\section*{Residence time in an inward-fired porous cylinder}

\subsection*{Statement}

A circular chamber has inner radius $R$ and length $L$. Core gas carrying CF$_4$ enters at $z=0$ with mean axial speed $u_0>0$. Burnt methane gas enters through the porous side wall with uniform inward speed $v>0$, and all gas leaves at $z=L$. The residence time of the core gas is
\begin{equation}
 t=\frac{R}{2v}\ln\left(1+\frac{2vL}{Ru_0}\right).
 \label{eq:result}
\end{equation}

With the wall-dilution rate $k$ and the ratio $a$ of wall flow to core flow,
\begin{equation}
 k=\frac{2v}{R},\qquad a=\frac{kL}{u_0},\qquad t=\frac{\ln(1+a)}{k}.
 \label{eq:short}
\end{equation}
The rate $k$ is the wall volume flow $2\pi RLv$ divided by the chamber volume $\pi R^2L$. The factor $1+a$ is the outlet volume flow divided by the core volume flow.

At fixed $R$, $v$ and $u_0$, the time grows logarithmically with length when $a\gg1$. Doubling the length then adds a time that approaches $(\ln 2)/k$.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The flow is steady and the density is the same everywhere. Both speeds refer to gas at chamber temperature and pressure.
\item The speed $v$ is the volume flow through the wall divided by the full inner wall area, pores and solid together. It is counted positive inward.
\item The methane has burnt before its products enter the bore, so combustion creates no further volume inside.
\item Gas is mixed across each section and travels with the mean axial speed $U(z)$ of that section. There is no axial mixing.
\item The time $t$ belongs to gas that enters at $z=0$. Gas that enters through the wall has a shorter path and a different time.
\end{enumerate}

\subsection*{Numbers for the model burner}

The radius is 75 mm and the length is 300 mm. The assumed speeds are $v=0.2$ m/s and $u_0=0.1$ m/s. They give $k=5.333$ s$^{-1}$ and $a=16$, and therefore
\begin{equation}
 t=0.531\ \mathrm{s}.
 \label{eq:number}
\end{equation}
Without wall flow, the same core gas would need $L/u_0=3$ s. These times are results of the model with its assumed speeds.

\subsection*{The smallest linear model: two modes}

Follow one thin slice of core gas. Its state consists of its position $z$ and its speed $U$. The model is
\begin{equation}
 \frac{d}{dt}\begin{pmatrix} z\\ U\end{pmatrix}
 =\begin{pmatrix}0&1\\0&k\end{pmatrix}
 \begin{pmatrix} z\\ U\end{pmatrix},
 \qquad
 \begin{pmatrix} z\\ U\end{pmatrix}_{t=0}
 =\begin{pmatrix}0\\u_0\end{pmatrix}.
 \label{eq:model}
\end{equation}

Two components are the least number for a homogeneous linear model with constant coefficients that has $z$ as a component. A single equation $dz/dt=\lambda z$ with $z(0)=0$ has the solution $z=0$, and the slice would never leave the inlet.

The matrix has the eigenvalue $0$ with eigenvector $(1,0)$ and the eigenvalue $k$ with eigenvector $(1,k)$. The initial state is the difference of these two vectors multiplied by $u_0/k$. Each mode evolves with its own exponential, so
\begin{equation}
 \begin{pmatrix} z\\ U\end{pmatrix}
 =\frac{u_0}{k}\left[e^{kt}\begin{pmatrix}1\\k\end{pmatrix}
 -\begin{pmatrix}1\\0\end{pmatrix}\right].
 \label{eq:modes}
\end{equation}
The first component is
\begin{equation}
 z(t)=\frac{u_0}{k}\left(e^{kt}-1\right).
 \label{eq:position}
\end{equation}
Setting $z=L$ gives $e^{kt}=1+kL/u_0$, which is equation~(\ref{eq:short}). The two-mode model thus reproduces the stated result without approximation.

For the model burner, the prefactor $u_0/k$ is 18.75 mm. The slice reaches the outlet when $e^{kt}=17$, at which moment its speed is 1.70 m/s. Half of the residence time is spent in the first part of the bore, of length
\begin{equation}
 z(t/2)=\frac{L}{1+\sqrt{1+a}}=58.6\ \mathrm{mm}.
 \label{eq:half}
\end{equation}
This follows from equation~(\ref{eq:position}) with $e^{kt/2}=\sqrt{1+a}$ and $a=(\sqrt{1+a}-1)(\sqrt{1+a}+1)$.

\subsection*{Proof from the volume balance}

It remains to show that the gas obeys equation~(\ref{eq:model}). Between $z$ and $z+dz$, the wall has area $2\pi R\,dz$ and admits the volume flow $2\pi Rv\,dz$. At constant density, this flow must appear as an increase of the axial flow:
\begin{equation}
 \pi R^2\,dU=2\pi Rv\,dz,
 \qquad U(z)=u_0+\frac{2v}{R}z=u_0+kz.
 \label{eq:balance}
\end{equation}
The slice moves with $dz/dt=U$. The chain rule gives
\begin{equation}
 \frac{dU}{dt}=\frac{dU}{dz}\frac{dz}{dt}=kU,
 \label{eq:growth}
\end{equation}
and these two equations are the rows of the matrix model.

The time also follows directly by integration along the bore:
\begin{equation}
 t=\int_0^L\frac{dz}{u_0+kz}
 =\frac{1}{k}\ln\frac{u_0+kL}{u_0}.
 \label{eq:integral}
\end{equation}
For $v\to0$ at fixed $L$ and $u_0$, the expansion $\ln(1+a)=a-a^2/2+\dots$ gives $t\to L/u_0$, the time in a tube with an impermeable wall.

A velocity field with this behaviour is $u_r=-vr/R$ and $u_z=u_0+2vz/R$, with $r$ the distance from the axis. It meets the wall condition $u_r(R)=-v$, and its divergence is
\begin{equation}
 \frac{1}{r}\frac{\partial(ru_r)}{\partial r}+\frac{\partial u_z}{\partial z}
 =-\frac{2v}{R}+\frac{2v}{R}=0.
 \label{eq:divergence}
\end{equation}
The field therefore conserves volume at every point. Since $u_z$ does not depend on $r$, each core element carried by this field has the time in equation~(\ref{eq:result}).

\subsection*{Comparison with the general statement}

Let the inward wall speed be a non-negative function $w(z)$. The volume balance then gives
\begin{equation}
 t=\int_0^L\frac{dz}{U(z)},\qquad
 U(z)=u_0+\frac{2}{R}\int_0^z w(z')\,dz'.
 \label{eq:general}
\end{equation}
The slice obeys $dU/dt=[2w(z)/R]\,U$. Dividing by $U$ and integrating over the residence time yields
\begin{equation}
 t=\frac{\ln(1+a)}{\bar k},\qquad
 \bar k=\frac{1}{t}\int_0^t\frac{2w(z(t'))}{R}\,dt',
 \label{eq:average}
\end{equation}
where $a$ is again the total wall flow divided by the core flow. The general statement has the same logarithm as the two-mode model, with $k$ replaced by its average over the time of travel. For uniform wall speed, $\bar k=k$, and the two agree.

A wall speed that rises linearly, $w=2vz/L$, has the same total wall flow as the uniform wall. Here $U=u_0+kz^2/L$, and the integral is
\begin{equation}
 t_{\mathrm{lin}}=\int_0^L\frac{dz}{u_0+kz^2/L}
 =\sqrt{\frac{L}{ku_0}}\,\arctan\sqrt{a}
 =0.994\ \mathrm{s}.
 \label{eq:linear}
\end{equation}
This exceeds the 0.531 s of the uniform wall, although both outlets carry the same flow. The linear profile admits less gas over the first part of the bore, so at each interior section the core gas moves more slowly. Total flow alone therefore does not fix the residence time.

\subsection*{Effect of length}

At fixed $v$ and $u_0$, a burner of length $2L$ has the time $\ln(1+2a)/k$. The gain is
\begin{equation}
 t(2L)-t(L)=\frac{1}{k}\ln\frac{1+2a}{1+a}<\frac{\ln2}{k},
 \label{eq:double}
\end{equation}
and it tends to the bound as $a\to\infty$. For the model burner, the gain is 0.124 s and the bound is 0.130 s.

To double the time by length alone, the new flow ratio $a'$ must satisfy $1+a'=(1+a)^2$. Hence $a'=a(2+a)$, and the length must grow by the factor $2+a=18$, to 5400 mm.

The result is different when the total wall flow is held fixed. Then $v$ falls as $1/L$, $a$ stays constant, and
\begin{equation}
 t=\frac{L}{u_0}\,\frac{\ln(1+a)}{a}.
 \label{eq:fixedflow}
\end{equation}
The time is now proportional to length. Doubling the model burner under this condition gives 1.06 s, compared with 0.656 s at fixed wall speed.

At fixed wall speed the residence time of the core gas grows ever more slowly with length, whereas at fixed total wall flow it rises in a straight line. The plot shows both for $R=75$ mm and $u_0=0.1$ m/s, with $v=0.2$ m/s held on the first curve and $a=16$ on the second. The curves cross at the length of the model burner, 300 mm; in a shorter chamber fixed wall speed gives the longer time, and in a longer chamber fixed total flow does.

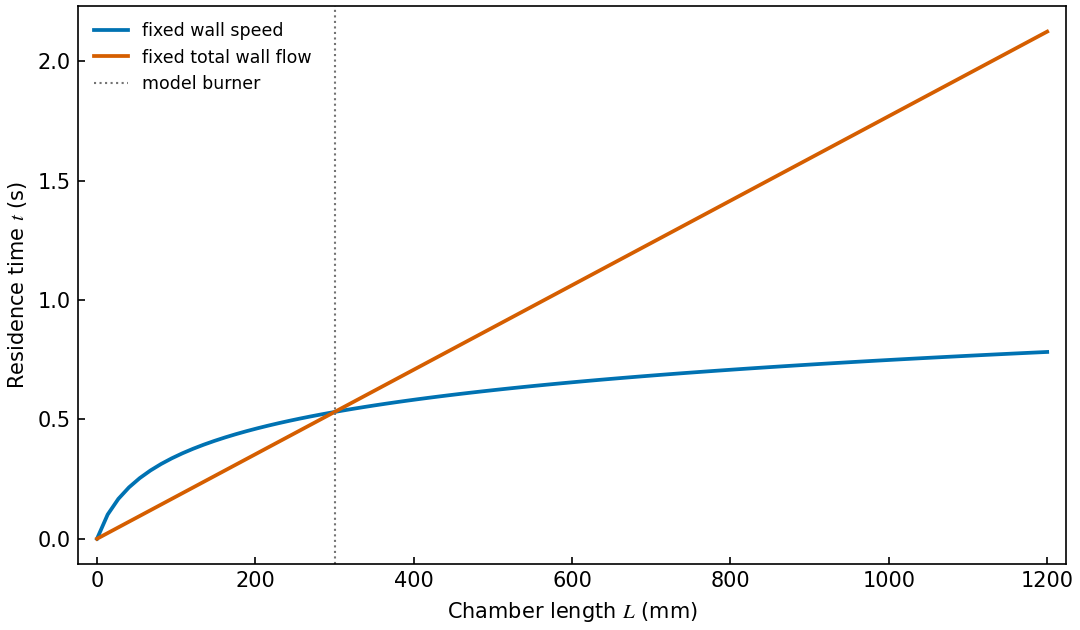

\subsection*{Consequence for CF$_4$}

Let CF$_4$ be destroyed with a uniform first-order rate constant $\kappa$, and let its reaction leave the volume flow unchanged. With concentration $c$, its molar flow is $F=\pi R^2Uc$, and its balance is
\begin{equation}
 \frac{dF}{dz}=-\pi R^2\kappa c=-\frac{\kappa F}{U}.
 \label{eq:cf4}
\end{equation}
Integration gives the surviving fraction
\begin{equation}
 S=\frac{F(L)}{F(0)}=e^{-\kappa t}=(1+a)^{-\kappa/k}.
 \label{eq:survival}
\end{equation}
At fixed wall speed, the exponential decay in time becomes a power law in the dilution factor $1+a$. The fraction $S$ counts molecules, so dilution by wall gas does not count as destruction. The outlet concentration is smaller than the inlet concentration by the further factor $1+a$, since $c(L)/c(0)=S/(1+a)$.

The table uses an assumed $\kappa=8$ s$^{-1}$ and keeps $v$, $u_0$ and $R$ fixed.

\begin{center}
\begin{tabular}{cccc}
\hline
Length (mm) & $1+a$ & $t$ (s) & $S$ (\%)\\
\hline
150 & 9 & 0.412 & 3.70\\
300 & 17 & 0.531 & 1.43\\
600 & 33 & 0.656 & 0.528\\
1200 & 65 & 0.783 & 0.191\\
\hline
\end{tabular}
\end{center}

\subsection*{Core time and mean time of all outlet gas}

Chamber volume divided by outlet volume flow gives a different time:
\begin{equation}
 t_{\mathrm{all}}=\frac{\pi R^2L}{\pi R^2(u_0+kL)}=\frac{L}{u_0+kL}
 =0.176\ \mathrm{s}.
 \label{eq:all}
\end{equation}
This is the mean residence time of all gas at the outlet, core gas and wall gas together. To prove it, note that wall gas entering at $z$ stays for $\ln[(u_0+kL)/(u_0+kz)]/k$. Weighting each entry by its flow gives
\begin{equation}
 t_{\mathrm{all}}=\frac{1}{u_0+kL}\left[u_0t+\int_0^L
 \ln\frac{u_0+kL}{u_0+kz}\,dz\right].
 \label{eq:weighted}
\end{equation}
The integral equals $L-u_0t$, so the bracket equals $L$. Wall gas entering at $z>0$ stays for less time than core gas, hence $t_{\mathrm{all}}<t$. The survival of CF$_4$ fed with the core gas is set by $t$. Using $t_{\mathrm{all}}$ in $e^{-\kappa t}$ would give a surviving fraction of 24.4\,\% for the model burner, instead of 1.43\,\%.